\section*{Euler sum rule for Voronoi cells and Frank--Kasper coordination}

\subsection*{Premises and conventions}

Atoms are treated as points in three-dimensional Euclidean space. The Voronoi cell of an atom, called its cell for short, is the set of points that lie no farther from it than from any other atom. Two atoms are neighbours if their cells share a face, and the segment joining them is called a bond, in a purely geometrical sense. The coordination number $Z$ of an atom is the number of its neighbours, and hence the number of faces of its cell. Two premises are used throughout.

\begin{description}
\item[P1.] The arrangement is periodic in three dimensions, with a finite number $N$ of atoms in the primitive cell. Each Voronoi cell is then a bounded convex polyhedron.
\item[P2.] The atoms are in general position: a sphere with no atom in its interior passes through at most four atoms.
\end{description}

A vertex of a cell is the centre of a sphere that passes through at least four non-coplanar atoms and has none inside. By P2 there are four, and they form the corners of a tetrahedron. By Delaunay's theorem, which applies under P1 and P2, these tetrahedra fill space without overlap and meet face to face. They are dual to the cells: a Voronoi vertex corresponds to a tetrahedron, a Voronoi edge to a triangle shared by two tetrahedra, and a Voronoi face to an edge of the tetrahedra, which is a bond.

The duality has two consequences. First, consider the vertex that corresponds to the tetrahedron with atoms $i,j,k,l$. In the cell of atom $i$, the faces that meet at this vertex are those of the bonds $ij$, $ik$ and $il$. Three faces, and therefore three edges, meet at every vertex of the cell; such a polyhedron is called simple. Second, the vertices of the face between $i$ and $j$ correspond one to one to the tetrahedra that contain the bond $ij$. A face with $n$ sides thus belongs to a bond shared by $n$ tetrahedra. Such a bond is called $n$-fold, a term that counts tetrahedra and implies no rotational symmetry.

Two further premises are used where they are named.

\begin{description}
\item[P3.] Every bond is fivefold or sixfold. This is taken as the definition of tetrahedral close packing.
\item[P4.] No two sixfold bonds are sides of the same triangle; equivalently, no two hexagonal faces of a cell share an edge. A structure that obeys P1--P4 is called a Frank--Kasper structure.
\end{description}

\subsection*{The sum rule for one cell}

Let a cell have $V$ vertices, $E$ edges and $F_n$ faces with $n$ sides, so that $Z=\sum_n F_n$. Euler's theorem for a convex polyhedron states that
\begin{equation}
V-E+Z=2 .
\label{eq:euler}
\end{equation}
Every edge has two ends, and three edges end at every vertex of a simple polyhedron. Every edge also borders two faces, and an $n$-sided face has $n$ edges. Counting each kind of incidence in both ways gives
\begin{equation}
V=\frac{2E}{3}, \qquad \sum_n nF_n=2E .
\label{eq:incidence}
\end{equation}
Substituting the first relation in Eq.~\eqref{eq:euler} gives $Z-E/3=2$, so that
\begin{equation}
E=3Z-6, \qquad V=2Z-4 .
\label{eq:EV}
\end{equation}
An atom with $Z$ neighbours is therefore a corner of $2Z-4$ tetrahedra. By the second relation in Eq.~\eqref{eq:incidence}, $\sum_n(6-n)F_n=6Z-2E$. With $E$ from Eq.~\eqref{eq:EV} the coordination number cancels, leaving the sum rule
\begin{equation}
\sum_n (6-n)F_n=12 .
\label{eq:sumrule}
\end{equation}
It holds for each atom separately under P1 and P2, whatever the bond lengths and the chemical species. Hexagons carry zero weight in the sum and faces with more than six sides carry negative weight, so every cell has faces with fewer than six sides.

\subsection*{Coordination in tetrahedral close packing}

Under P3 the cell has pentagonal and hexagonal faces and no others. The pentagons have unit weight in Eq.~\eqref{eq:sumrule}, and $F_5+F_6=Z$. Hence
\begin{equation}
F_5=12, \qquad F_6=Z-12 .
\label{eq:tcp}
\end{equation}
Each atom has twelve fivefold bonds and $Z-12$ sixfold bonds, and in particular $Z\geq 12$.

The value $Z=13$ satisfies Eq.~\eqref{eq:tcp} but cannot be realised. To show this, define the coordination shell of an atom as the surface formed by the triangles opposite to it in the tetrahedra of which it is a corner. The shell is a triangulated surface with the topology of a sphere. Its vertices are the $Z$ neighbours, and $n$ triangles meet at the neighbour reached by an $n$-fold bond. For $Z=13$ there would be one sixfold vertex and twelve fivefold vertices.

Assign one triangle of such a shell, corner by corner, to a face of a regular icosahedron. Extend the assignment along any chain of adjacent triangles by crossing the corresponding edge of the icosahedron whenever the chain crosses an edge of the shell. Five faces meet at each vertex of the icosahedron, so a circuit round a fivefold vertex of the shell restores the initial assignment. A closed chain can therefore be moved across a fivefold vertex without changing its outcome.

Now take the circuit round the sixfold vertex. On its other side it bounds a disc in which all vertices are fivefold. It can be contracted across these one at a time, so it must restore the assignment. Yet it makes six steps round one vertex of the icosahedron, which rotate the assignment by $6\times 2\pi/5$, that is, by $2\pi/5$ beyond a full turn. This contradiction excludes $F_6=1$. An atom that has one sixfold bond thus has at least two, and the sixfold bonds form lines or networks without free ends.

Premise P4 supplies an upper bound. Count the edges of a cell that separate a hexagon from a pentagon. By P4 all six edges of every hexagon are of this kind, so their number is $6F_6$. The faces across two consecutive edges of a pentagon share an edge, because the cell is simple, and so they cannot both be hexagons. Among any three of the five edges of a pentagon two are consecutive. Each of the twelve pentagons therefore borders at most two hexagons, and
\begin{equation}
6F_6\leq 2F_5=24, \qquad F_6\leq 4 .
\label{eq:bound}
\end{equation}
Under P1--P4 the coordination numbers are consequently restricted to
\begin{equation}
Z\in\{12,\,14,\,15,\,16\},
\label{eq:FK}
\end{equation}
with zero, two, three and four sixfold bonds respectively.

\subsection*{The average over the crystal}

The following count needs P1 and P2 but neither P3 nor P4. Let $B$ and $T$ be the numbers of bonds and tetrahedra per primitive cell, objects related by a lattice translation being counted once. Label the atoms by $i$ and the bonds by $b$, and let $n_b$ tetrahedra share bond $b$. Define
\begin{equation}
\bar Z=\frac{1}{N}\sum_i Z_i, \qquad q=\frac{1}{B}\sum_b n_b .
\label{eq:means}
\end{equation}
The mean coordination number $\bar Z$ is an average over atoms, whereas $q$, the mean number of tetrahedra round a bond, is an average over bonds. Each bond has two ends and each tetrahedron has six edges, so
\begin{equation}
2B=N\bar Z, \qquad qB=6T .
\label{eq:counts}
\end{equation}

Now sum Eq.~\eqref{eq:sumrule} over the $N$ atoms. Each bond appears twice, as an $n_b$-sided face of the cell at either end, and therefore
\begin{equation}
12N=2\sum_b(6-n_b)=2B\,(6-q)=N\bar Z\,(6-q).
\label{eq:summed}
\end{equation}
The left side is positive, so $q<6$, and division by $N(6-q)$ gives
\begin{equation}
\bar Z=\frac{12}{6-q}, \qquad q=6-\frac{12}{\bar Z} .
\label{eq:main}
\end{equation}
Combining this with Eq.~\eqref{eq:counts} yields the number of tetrahedra per atom,
\begin{equation}
\frac{T}{N}=\frac{q\bar Z}{12}=\frac{\bar Z}{2}-1 .
\label{eq:TN}
\end{equation}

If P3 holds as well, Eq.~\eqref{eq:tcp} fixes the numbers $B_5$ and $B_6$ of fivefold and sixfold bonds per primitive cell:
\begin{equation}
B_5=6N, \qquad B_6=\frac{N}{2}\,(\bar Z-12), \qquad
q=\frac{5B_5+6B_6}{B}=5+\frac{B_6}{B} .
\label{eq:B56}
\end{equation}
In tetrahedral close packing $q-5$ is thus the fraction of bonds that are sixfold.

\subsection*{Dihedral angles and the regular tetrahedron}

Because the tetrahedra fill Euclidean space, the dihedral angles round each bond add up to $2\pi$. The $6T$ dihedral angles in a primitive cell then add up to $2\pi B$. If $\bar\theta$ is their arithmetic mean, $6T\bar\theta=2\pi B$, and Eqs.~\eqref{eq:counts} and \eqref{eq:main} give
\begin{equation}
q=\frac{2\pi}{\bar\theta}, \qquad
\bar Z=\frac{6\bar\theta}{3\bar\theta-\pi}=2+\frac{2\pi}{3\bar\theta-\pi} .
\label{eq:angle}
\end{equation}
The denominator is positive since $q<6$. Under P1 and P2 the mean coordination number is therefore determined by the mean dihedral angle, and it decreases as that angle increases.

To find the dihedral angle $\theta_0$ of a regular tetrahedron, place its corners $\mathbf r_k$ at $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. The outward unit normal of the face opposite $\mathbf r_k$ is $-\mathbf r_k/\sqrt3$, and any two of these normals have the scalar product $-1/3$. The interior dihedral angle is the supplement of the angle between the normals, so
\begin{equation}
\theta_0=\arccos\frac13=70.529^\circ .
\label{eq:theta0}
\end{equation}
Setting $\bar\theta=\theta_0$ in Eq.~\eqref{eq:angle} defines the reference values
\begin{equation}
q_0=\frac{2\pi}{\arccos(1/3)}=5.1043, \qquad
Z_0=\frac{12}{6-q_0}=13.397 .
\label{eq:ideal}
\end{equation}
Since $q_0$ is not an integer, regular tetrahedra cannot close round a bond. Five of them leave a gap of $7.36^\circ$, and six overlap by $63.17^\circ$. Equation~\eqref{eq:ideal} thus describes no face-to-face packing of regular tetrahedra, and any structure obeying P1 and P2 contains distorted ones.

The distortions do not enter $\bar\theta$ at first order. Let $\vartheta(l_1,\dots,l_6)$ be the mean of the six dihedral angles of one tetrahedron, a smooth function of its edge lengths $l_e$ near the regular shape. A change of scale leaves all angles unchanged, so
\begin{equation}
\sum_{e=1}^{6} l_e\,\frac{\partial\vartheta}{\partial l_e}=0 .
\label{eq:scale}
\end{equation}
At the regular shape the six lengths are equal. The six derivatives are equal too, because the symmetry of the tetrahedron carries any edge into any other. By Eq.~\eqref{eq:scale} each derivative then vanishes. As $\bar\theta$ is the average of $\vartheta$ over the tetrahedra, the expansion of $\bar\theta-\theta_0$ in the edge strains has no linear term, and by Eq.~\eqref{eq:angle} neither has that of $\bar Z-Z_0$.

\subsection*{Numerical illustration: a model $\mu$ phase}

Consider a model of a $\mu$ phase of the Fe$_7$W$_6$ type. It is assumed to obey P1--P4 and to contain, per primitive cell, the assumed numbers $N_Z$ of atoms with coordination $Z$ listed below; the results are those of this model. The last three columns follow from Eqs.~\eqref{eq:tcp} and \eqref{eq:EV}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$Z$ & $N_Z$ (assumed) & $F_5$ & $F_6$ & $V$ \\
\hline
12 & 7 & 12 & 0 & 20 \\
14 & 2 & 12 & 2 & 24 \\
15 & 2 & 12 & 3 & 26 \\
16 & 2 & 12 & 4 & 28 \\
\hline
\end{tabular}
\end{center}

The primitive cell holds $N=13$ atoms with $\sum_i Z_i=174$, so that $\bar Z=13.385$ and $B=87$. By Eq.~\eqref{eq:B56}, $B_5=78$ of the bonds are fivefold and $B_6=9$ are sixfold. Equation~\eqref{eq:TN} gives $T=74$ tetrahedra, as does the sum of $V$ over the atoms divided by the four corners of a tetrahedron. The bond average and Eq.~\eqref{eq:main} then give
\begin{equation}
q=\frac{5B_5+6B_6}{B}=5.1034, \qquad
\bar Z=\frac{12}{6-q}=13.385,
\label{eq:mu}
\end{equation}
in agreement with the direct average over atoms.

The dihedral angles at a fivefold bond have the mean $2\pi/5$, which exceeds $\theta_0$ by $1.47^\circ$. Those at a sixfold bond have the mean $\pi/3$, which falls short of $\theta_0$ by $10.53^\circ$. The primitive cell contains $5B_5=390$ angles of the first kind and $6B_6=54$ of the second. With these weights the two deviations nearly cancel: the overall mean is $\bar\theta=70.541^\circ$, which is $0.012^\circ$ above $\theta_0$. In accordance with Eq.~\eqref{eq:angle}, the mean coordination number of the model, $13.38$, lies below the regular-tetrahedron value $13.40$, by $0.095$ per cent.

The mean coordination number $\bar Z$ is plotted against the mean dihedral angle $\bar\theta$ according to Eq.~\eqref{eq:angle}, which holds for every structure obeying P1 and P2. The curve falls through $Z_0=13.40$ at $\theta_0=70.53^\circ$ and reaches 12, the lower bound under P3, at $\bar\theta=72^\circ$, where all bonds would be fivefold. The model $\mu$ phase lies on the curve, almost at the regular-tetrahedron reference point.

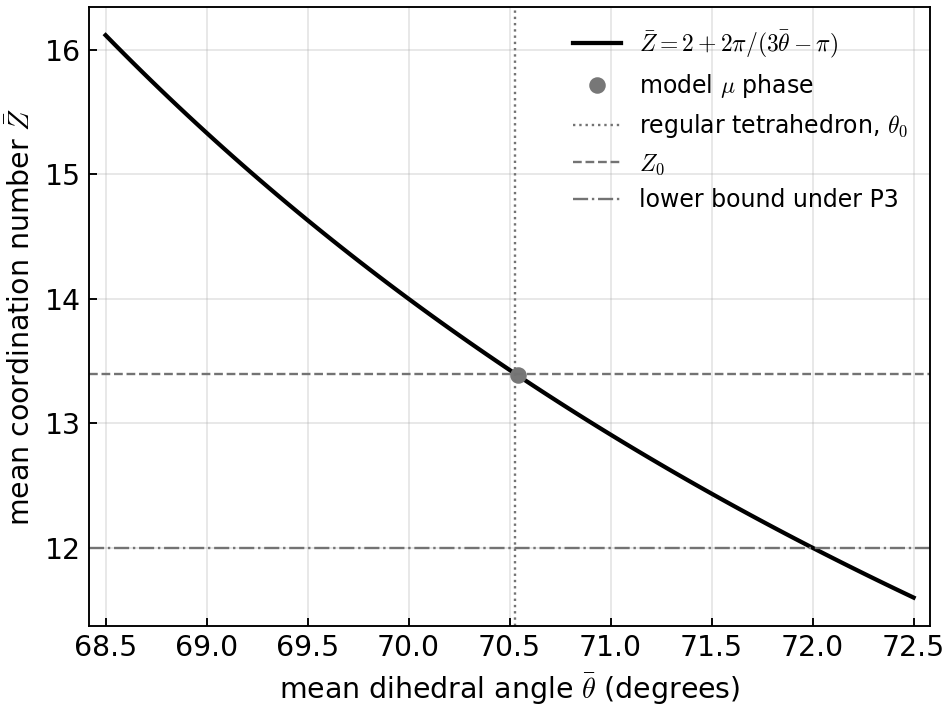

